Dear colleague,

A two-electron integral enters the Fock matrix multiplied by elements of the density matrix, so a test for skipping it can be built on those products. I will derive that test for you, the density-weighted criterion of Häser and Ahlrichs, and bound the errors it admits. I will then derive the separate test for the energy, and apply both to a model of the CO₂ dimer in a diffuse, nearly dependent basis.

**1. Premises and conventions**

I use atomic units, with lengths in bohr and energies in hartree. The basis consists of $N$ real, normalised, linearly independent Gaussian-type functions $\chi_a$, so that their overlap matrix $S$ is positive definite. The state is a closed-shell determinant of real, doubly occupied orbitals $\varphi_i=\sum_a C_{ai}\chi_a$. Orthonormality of the orbitals and the definition of the density matrix read

$$C^{T}SC=1,\qquad D=CC^{T}. \tag{1}$$

Please note that $D$ is the density matrix of one spin. The total density matrix is $2D$, and the numerical factors below depend on this choice.

The two-electron integrals are written in charge-cloud notation, with $\rho_{ab}=\chi_a\chi_b$:

$$(ab|cd)=\iint\frac{\rho_{ab}(\mathbf r)\,\rho_{cd}(\mathbf r')}{|\mathbf r-\mathbf r'|}\,d^3r\,d^3r'. \tag{2}$$

The order of the factors in each product is immaterial, and the two integration variables may be exchanged. Hence

$$(ab|cd)=(ba|cd)=(ab|dc)=(cd|ab), \tag{3}$$

and these three operations generate eight permutations of the indices that leave the integral unchanged.

Let $h$ be the one-electron Hamiltonian and $V_{nn}$ the nuclear repulsion. With $i$ and $j$ labelling occupied orbitals, the Slater–Condon rules give the energy of the determinant as

$$E=V_{nn}+2\sum_i h_{ii}+\sum_{ij}\big[2(ii|jj)-(ij|ij)\big].$$

Insert the expansion of the orbitals. Each sum over an orbital label joins two coefficients into one element of $D$, and we obtain

$$E=V_{nn}+2\,\mathrm{tr}(hD)+E_2,\qquad E_2=\mathrm{tr}(DG), \tag{4}$$

$$G_{pq}=\sum_{rs}D_{rs}\big[2(pq|rs)-(pr|qs)\big]. \tag{5}$$

The first term of (5) is the Coulomb term and the second is the exchange term. Write $G[Z]$ for the matrix (5) formed with any symmetric matrix $Z$ in place of $D$. Relabelling the indices with (3) shows that $\mathrm{tr}(Z\,G[Z'])=\mathrm{tr}(Z'\,G[Z])$. The two terms in the variation of $E_2$ are therefore equal, and

$$dE=2\,\mathrm{tr}(F\,dD),\qquad F=h+G. \tag{6}$$

This defines the Fock matrix $F$. Making $E$ stationary under the constraint in (1) leads to the Roothaan equations $F\mathbf c=\varepsilon S\mathbf c$. Our task is to build $G$ for a given $D$ while evaluating fewer integrals. In sections 2 to 6, $D$ may be any real symmetric matrix; it need not be self-consistent.

**2. A bound on an integral that has not been computed**

The Fourier transform of $1/r$ is $4\pi/k^2$. For real charge distributions $f$ and $f'$ built from our Gaussians, with transforms $\tilde f$ and $\tilde f'$, Parseval's theorem then turns the Coulomb integral into

$$(f|f')=\frac{1}{2\pi^2}\int\frac{\tilde f(\mathbf k)^{*}\,\tilde f'(\mathbf k)}{k^2}\,d^3k. \tag{7}$$

For $f'=f$ the integrand is non-negative. The self-repulsion of a nonvanishing distribution is thus positive, even if the distribution changes sign, and we may define the positive numbers

$$Q_{ab}=\sqrt{(ab|ab)}.$$

Now take $f=\rho_{ab}-x\rho_{cd}$ with real $x$. Its self-repulsion is

$$Q_{ab}^2-2x\,(ab|cd)+x^2Q_{cd}^2\ge0.$$

The left side is smallest at $x=(ab|cd)/Q_{cd}^2$, where it equals $Q_{ab}^2-(ab|cd)^2/Q_{cd}^2$. Since this minimum cannot be negative, we have the Schwarz inequality

$$|(ab|cd)|\le Q_{ab}Q_{cd}. \tag{8}$$

There are $M=N(N+1)/2$ distinct pairs. By computing $M$ integrals once, you obtain a bound on every integral of the basis. I will call the rule that drops an integral when $Q_{ab}Q_{cd}<\tau$, for a chosen threshold $\tau$, the unweighted test. It bounds the integral itself, whereas (5) contains the integral multiplied by density elements.

**3. Unique quartets and their weights**

The eight permutations sort all ordered index quartets into classes that share one value of the integral. I choose one representative from each class by requiring $a\ge b$, $c\ge d$, and either $a>c$ or else $a=c$ and $b\ge d$. These are the unique quartets, and there are $M(M+1)/2$ of them.

If we run through the eight permutations of a unique quartet, each member of its class appears as many times as there are permutations that leave the index sequence unchanged. The swap within the first pair leaves it unchanged when $a=b$, and the swap within the second pair does so when $c=d$. The interchange of the pairs does so when they are the same pair, which in our ordering means $a=c$ and $b=d$. Each of these coincidences doubles the multiplicity. Every member is therefore counted once if we attach the weight

$$\sigma=\frac{1}{(1+\delta_{ab})(1+\delta_{cd})(1+\delta_{ac}\delta_{bd})}\le1. \tag{9}$$

To handle the eight permutations together, let $e_a$ be the column vector with 1 in position $a$ and zeros elsewhere, and define the symmetric matrices

$$U=e_ae_b^{T}+e_be_a^{T},\qquad V=e_ce_d^{T}+e_de_c^{T}.$$

With the abbreviation $I=(ab|cd)$, the part of the integral array $(pq|rs)$ that belongs to this class is

$$\sigma I\,\big(U_{pq}V_{rs}+V_{pq}U_{rs}\big). \tag{10}$$

Multiplying out (10) gives eight products of Kronecker symbols, one for each permutation. The sum of (10) over all unique quartets thus reproduces the whole array.

**4. Scattering one quartet into the Fock matrix**

Because (5) is linear in the integrals, $G$ is a sum of contributions $G^{(abcd)}$, one from each unique quartet. We find them by inserting (10) into (5).

For the Coulomb term we need $\sum_{rs}V_{rs}D_{rs}=2D_{cd}$ and $\sum_{rs}U_{rs}D_{rs}=2D_{ab}$. Together with the factor 2 in (5), these give $4\sigma I\,(D_{cd}U+D_{ab}V)$.

The exchange term contains $(pr|qs)$, so the summed indices $r$ and $s$ now sit in different pairs:

$$\sum_{rs}D_{rs}\big(U_{pr}V_{qs}+V_{pr}U_{qs}\big)=(UDV+VDU)_{pq}.$$

The contribution of the quartet is therefore

$$G^{(abcd)}=\sigma I\,\big[4D_{cd}U+4D_{ab}V-UDV-VDU\big]. \tag{11}$$

Since $e_b^{T}De_c=D_{bc}$, and likewise for the other indices, the first exchange product is

$$UDV=D_{bd}\,e_ae_c^{T}+D_{bc}\,e_ae_d^{T}+D_{ad}\,e_be_c^{T}+D_{ac}\,e_be_d^{T},$$

and $VDU$ is its transpose. We can accordingly write $G^{(abcd)}=A+A^{T}$, where the matrix $A$ starts from zero and receives six updates:

$$\begin{aligned}
A_{ab}&:\ +4\sigma I\,D_{cd}, &\qquad A_{cd}&:\ +4\sigma I\,D_{ab},\\
A_{ac}&:\ -\sigma I\,D_{bd}, & A_{ad}&:\ -\sigma I\,D_{bc},\\
A_{bc}&:\ -\sigma I\,D_{ad}, & A_{bd}&:\ -\sigma I\,D_{ac}.
\end{aligned} \tag{12}$$

In each update two of the four indices address the Fock element and the other two address the density element. There are six ways to choose two positions out of four, and hence six updates. You can also trace the factor 4 of the Coulomb updates. One factor 2 is the one in (5), where both spins contribute to the Coulomb term and one spin to the exchange term. The other arises because $(ab|cd)$ and $(ab|dc)$ feed the same element $G_{ab}$.

When indices coincide, updates that address the same element are added. For $(aa|aa)$ we have $\sigma=1/8$, so $A_{aa}=(4+4-4)ID_{aa}/8$ and the contribution to $G_{aa}$ is $ID_{aa}$. This agrees with the term $r=s=a$ of (5).

**5. The criterion**

Define the density weight of the quartet as

$$W=\max\big(4|D_{ab}|,\,4|D_{cd}|,\,|D_{ac}|,\,|D_{ad}|,\,|D_{bc}|,\,|D_{bd}|\big). \tag{13}$$

The largest of the six updates in (12) has magnitude $\sigma|I|W$. We know that $\sigma\le1$, and (8) bounds $|I|$. No update can therefore exceed $Q_{ab}Q_{cd}W$ in magnitude, and we arrive at the result:

$$\boxed{B_F=Q_{ab}Q_{cd}\,W<\tau} \tag{14}$$

**If a unique quartet satisfies (14), each of its six Fock updates is smaller than $\tau$ in magnitude.** This is the sense in which it may be dropped. The test uses the stored $Q$ and $D$ and does not require $I$.

All six entries of (13) are needed for this guarantee. For four distinct indices the six density elements can be chosen independently in a symmetric matrix, and each multiplies its own update. In particular, $D_{ab}$ and $D_{cd}$ may both vanish while an element such as $D_{ac}$ produces an exchange update.

The eight permutations either fix or interchange $D_{ab}$ and $D_{cd}$, and they permute the other four elements among themselves. Thus $B_F$ is the same for every member of a class. If you insert the total density matrix $2D$ into (13), the ratio of 4 to 1 is unchanged and $B_F$ doubles. That test is equivalent to (14) with threshold $\tau/2$.

The criterion extends to shells, by which I mean any fixed groups of basis functions. Let $a,b,c,d$ label shells, replace each $Q$ by its maximum over the shell pair, and replace each $|D|$ by its maximum over the corresponding block. The resulting $B_F$ is at least as large as that of any function quartet within the shell quartet. A single comparison then guarantees that every update to the six Fock blocks is smaller than $\tau$.

**6. The accumulated error**

The threshold bounds single updates, and a Fock element collects many of them. Even one quartet can act twice on an element. For $(ab|ad)$ with $a$, $b$, $d$ distinct, (12) gives $A_{aa}=-ID_{bd}$, and the contribution to $G_{aa}$ is $-2ID_{bd}$.

Let $\delta G$ be the sum of (11) over all dropped quartets. Its element $\delta G_{pq}$ is the part of (5) whose integrals belong to dropped classes. For a dropped Coulomb integral $(pq|rs)$, the weight is at least $4|D_{rs}|$, so (14) gives

$$2|D_{rs}|\,|(pq|rs)|<\tau/2.$$

For a dropped exchange integral $(pr|qs)$, the indices $r$ and $s$ lie in different pairs. The weight is at least $|D_{rs}|$, so

$$|D_{rs}|\,|(pr|qs)|<\tau.$$

Suppose that $n_J$ Coulomb terms and $n_K$ exchange terms are missing from the element. Neither count can exceed $N^2$, and the triangle inequality yields

$$|\delta G_{pq}|\le\big(\tfrac12n_J+n_K\big)\tau\le\tfrac32N^2\tau. \tag{15}$$

This bound assumes no cancellation of signs. It shows that, for a fixed basis, the error in every element vanishes at least linearly as $\tau\to0$.

Linearity in the density has a further consequence. If an iteration changes the density by $\Delta D$, then $G[D+\Delta D]=G[D]+G[\Delta D]$. The matrix $\Delta D$ is symmetric, so you may build the increment with (14), using $\Delta D$ in the weight. Scaling $\Delta D$ down by a factor lowers every $B_F$ by that factor, and a quartet that was dropped stays dropped. The errors of successive builds add, so after $m$ builds the bound (15) is multiplied by $m$.

**7. What near dependence does**

Let $\lambda$ be the smallest eigenvalue of $S$ and $v$ its unit eigenvector. The function $\sum_a v_a\chi_a$ has squared norm $v^{T}Sv=\lambda$, and I call the basis nearly dependent when $\lambda\ll1$. To normalise this function we must divide by $\sqrt\lambda$. An orbital that contains it with amplitude $\eta$ therefore contains the coefficients $\eta v_a/\sqrt\lambda$, which contribute $\eta^2v_av_b/\lambda$ to $D_{ab}$.

For a general bound, note from (1) that $S^{1/2}C$ has orthonormal columns. The matrix $\Pi=S^{1/2}DS^{1/2}$ is then an orthogonal projector. Write $\lVert\cdot\rVert$ for the spectral norm, which for a symmetric matrix is the largest magnitude of an eigenvalue. No element of a matrix exceeds this norm in magnitude, and $\lVert\Pi\rVert=1$, so

$$|D_{ab}|\le\lVert S^{-1/2}\,\Pi\,S^{-1/2}\rVert\le\frac1\lambda,\qquad W\le\frac4\lambda. \tag{16}$$

In an orthonormal basis $W$ is at most 4, and an integral that passes below the unweighted threshold causes updates smaller than $4\tau$. In a nearly dependent basis the corresponding guarantee is $4\tau/\lambda$. You could restore the guarantee of (14) by tightening the unweighted threshold to $\tau\lambda/4$ for all quartets. The weighted test instead uses the threshold $\tau/W$ for each quartet, so it tightens where the density elements are large and relaxes where $W<1$.

Near dependence enters a second time when the Roothaan equations are solved. Their eigenvalues are those of the symmetric matrix $S^{-1/2}FS^{-1/2}$. By Weyl's inequality, a symmetric perturbation shifts each ordered eigenvalue by no more than its spectral norm. At fixed $D$, the shifts caused by screening therefore obey

$$|\delta\varepsilon_k|\le\lVert S^{-1/2}\,\delta G\,S^{-1/2}\rVert\le\frac{\lVert\delta G\rVert}{\lambda}. \tag{17}$$

The second inequality becomes an equality when $\delta G$ is proportional to $vv^{T}$. The weight $W$ accounts for large density elements going into the Fock matrix, while (17) governs the amplification of an error that is already in it.

**8. A test for the energy alone**

If you want $E_2$ for a given density and have no use for $G$, the quantity to bound is the quartet's share of the trace in (4). Since $D$ is symmetric, this share is $\mathrm{tr}[D(A+A^{T})]=2\sum_{pq}D_{pq}A_{pq}$. Each update in (12) is thereby multiplied by the density element at its own address. The two Coulomb updates give the same product, and the four exchange updates give two products twice each:

$$E_2^{(abcd)}=4\sigma I\,\big(4D_{ab}D_{cd}-D_{ac}D_{bd}-D_{ad}D_{bc}\big). \tag{18}$$

You can check this against (6) for four distinct indices. Changing $D_{ab}$ and $D_{ba}$ together changes (18) at the rate $16ID_{cd}$. That is four times the element $G^{(abcd)}_{ab}$, as (6) requires.

Applying (8), the triangle inequality and $\sigma\le1$ to (18) gives the energy test, with its own threshold $\tau_E$:

$$B_E=4Q_{ab}Q_{cd}\big(4|D_{ab}D_{cd}|+|D_{ac}D_{bd}|+|D_{ad}D_{bc}|\big)<\tau_E. \tag{19}$$

A quartet that satisfies (19) contributes less than $\tau_E$ in magnitude. Dropping $n$ such quartets changes the energy of the given density by at most $n\tau_E$. The test contains products of two density elements because $E_2$ is quadratic in $D$, whereas $G$ is linear.

The two tests are related in one direction. Let $D_{\max}$ be the largest magnitude among the six density elements of the quartet. Each of the three terms in the bracket of (19) is at most $WD_{\max}$, so

$$B_E\le12\,D_{\max}B_F. \tag{20}$$

A quartet dropped by (14) thus contributes less than $12D_{\max}\tau$ to the energy. There is no converse. Suppose that $\chi_a$ occurs in no occupied orbital, so that row $a$ of $D$ vanishes. Each product in (19) contains an element of that row, and $B_E=0$. Yet the update $4\sigma ID_{cd}$ to $A_{ab}$ need not vanish, and by (6) it is part of the energy gradient for mixing $\chi_a$ into the occupied orbitals. The energy test therefore gives you no control over the Fock matrix.

**9. A model CO₂ dimer**

All geometric, basis and orbital parameters in this illustration are assumed, and the results belong to the model. I place two linear O–C–O units parallel and side by side, with the line joining the carbon atoms perpendicular to both axes. The assumed C–O distance is $\ell$ = 2.2 bohr, and the assumed distance between the axes is $L$ = 6.5 bohr.

Each of the six atoms carries two normalised s functions, $(2\zeta/\pi)^{3/4}e^{-\zeta|\mathbf r-\mathbf R|^2}$, centred at its position $\mathbf R$. One is compact, with assumed exponent 1.0 bohr⁻², and one is diffuse, with assumed exponent 0.01 bohr⁻². On the first molecule I call the compact functions $t_1,t_2,t_3$ and the diffuse ones $u_1,u_2,u_3$, in the order O, C, O. Primes mark the second molecule, and $N=12$.

Completing the square in the exponent shows that $\rho_{ab}$ is a spherical Gaussian cloud. Its exponent is $\gamma_{ab}=\zeta_a+\zeta_b$, its centre is $(\zeta_a\mathbf R_a+\zeta_b\mathbf R_b)/\gamma_{ab}$, and its total charge is

$$S_{ab}=\left(\frac{2\sqrt{\zeta_a\zeta_b}}{\gamma_{ab}}\right)^{3/2}\exp\left(-\frac{\zeta_a\zeta_b}{\gamma_{ab}}|\mathbf R_a-\mathbf R_b|^2\right). \tag{21}$$

The Fourier transform of this cloud is $S_{ab}e^{-k^2/4\gamma_{ab}}$ times a phase fixed by its centre. Let $X$ be the distance between the centres of two clouds, and put $1/\mu=1/\gamma_{ab}+1/\gamma_{cd}$. The angular integration in (7) then leaves

$$I=S_{ab}S_{cd}\,\frac2\pi\int_0^\infty e^{-k^2/4\mu}\,\frac{\sin kX}{kX}\,dk=S_{ab}S_{cd}\,\frac{\operatorname{erf}(\sqrt\mu\,X)}{X}. \tag{22}$$

For two identical clouds, $\mu=\gamma_{ab}/2$ and $X\to0$. The last fraction tends to $2\sqrt{\mu/\pi}$, so

$$Q_{ab}=S_{ab}\,(2\gamma_{ab}/\pi)^{1/4}. \tag{23}$$

Diagonalising the overlap matrix (21) gives $\lambda$ = 1.46 × 10⁻⁴, so the basis is nearly dependent.

For the density I prescribe a trial determinant with one doubly occupied orbital per molecule. On the first molecule, form a compact combination and a nearly cancelling diffuse one:

$$\theta=t_2+g\,(t_1+t_3),\qquad \omega=2u_2-u_1-u_3.$$

With the assumed value $g$ = 0.2, their norms are $n_\theta$ = 1.07 and $n_\omega$ = 0.0822. The trial orbital is $\theta/n_\theta+\eta\,\omega/n_\omega$, with the assumed amplitude $\eta$ = 0.2, and the second molecule carries the same combination of primed functions. Because $n_\omega$ is small, the coefficient of $u_2$ is 4.87.

Collect the two coefficient vectors as the columns of a matrix $Y$. The choice $C=Y(Y^{T}SY)^{-1/2}$ satisfies (1) and gives

$$D=Y\,(Y^{T}SY)^{-1}\,Y^{T}.$$

The diagonal element of $D$ for $u_2$ is 21.8. This exceeds the limit of 1 for an orthonormal basis and lies below the limit $1/\lambda$ = 6870 set by (16).

I set both thresholds, $\tau$ and $\tau_E$, to 10⁻⁹ hartree and examine two of the 3081 unique quartets. Each has four distinct indices, so $\sigma=1$.

- Quartet 1 is $(t_1t_1'|u_1u_2)$. It couples a compact pair that spans the gap between the molecules to a diffuse pair on one molecule, with $X=\tfrac12\sqrt{L^2+\ell^2}$.
- Quartet 2 is $(t_1t_3|t_1't_3')$. It couples the compact oxygen–oxygen pairs of the two molecules, with $X=L$.

In the table, the density weights are pure numbers and all other entries are in hartree. The last row is the middle expression of (17) when that quartet alone is omitted.

| Quantity | Quartet 1 | Quartet 2 |
|---|---|---|
| Schwarz bound $Q_{ab}Q_{cd}$ | 2.33 × 10⁻¹⁰ | 4.41 × 10⁻⁹ |
| Integral $I$ | 9.62 × 10⁻¹¹ | 6.01 × 10⁻¹⁰ |
| $4\lvert D_{ab}\rvert$ | 0.00769 | 0.128 |
| $4\lvert D_{cd}\rvert$ | 43.6 | 0.128 |
| Largest of the four exchange weights | 0.835 | 0.00192 |
| Fock bound $B_F$ | 1.02 × 10⁻⁸ | 5.64 × 10⁻¹⁰ |
| Largest update $W\lvert I\rvert$ | 4.20 × 10⁻⁹ | 7.69 × 10⁻¹¹ |
| Energy bound $B_E$ | 1.17 × 10⁻¹⁰ | 7.23 × 10⁻¹¹ |
| Energy contribution (18) | 1.61 × 10⁻¹¹ | 9.83 × 10⁻¹² |
| Bound on eigenvalue shifts | 6.77 × 10⁻⁹ | 8.25 × 10⁻¹¹ |

For quartet 1 the Schwarz bound lies below $\tau$, so the unweighted test would discard it. Its Coulomb update to the Fock element between $t_1$ and $t_1'$ is nevertheless 4.20 times the threshold, because the density element of the diffuse pair raises the weight to $W$ = 43.6. Criterion (14) keeps this quartet. The energy test (19) drops it, since each of its products contains a small density element connecting the two molecules. For this density the quartet may be left out of the energy, although it must stay in the Fock matrix.

As in section 7, a nearly cancelling combination with amplitude $\eta$ contributes large density elements of order $\eta^2$, and the figure shows the effect on quartet 1 when $\eta$ is varied at fixed geometry, exponents and $g$. The Schwarz bound stays at 2.33 × 10⁻¹⁰ hartree, below $\tau$, whereas $B_F$ and the largest update grow roughly as $\eta^2$, with $B_F$ crossing the threshold first, so that (14) keeps the quartet before any update reaches $\tau$. At the marked value $\eta$ = 0.2, both lie above the threshold while the energy bound $B_E$ is still below it.

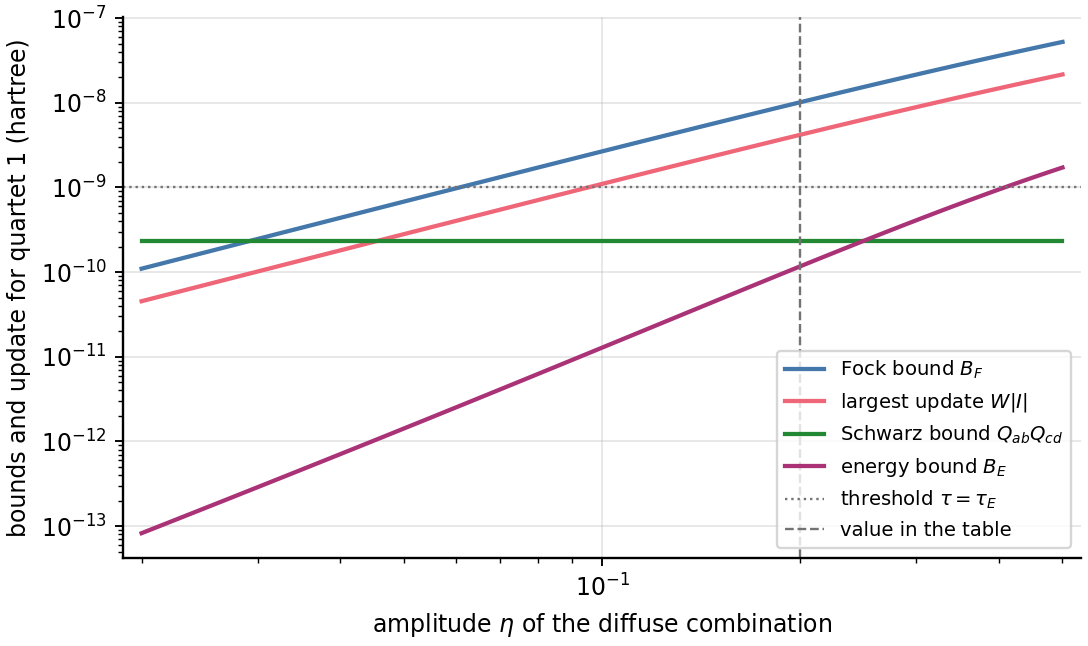

For quartet 2 the Schwarz bound is 4.41 times the threshold, so the unweighted test would have you compute the integral. Its weight is $W$ = 0.128, which brings $B_F$ below $\tau$, and criterion (14) drops it. The largest update lost in doing so is 0.0769 times the threshold, and no Roothaan eigenvalue moves by more than 8.25 × 10⁻¹¹ hartree.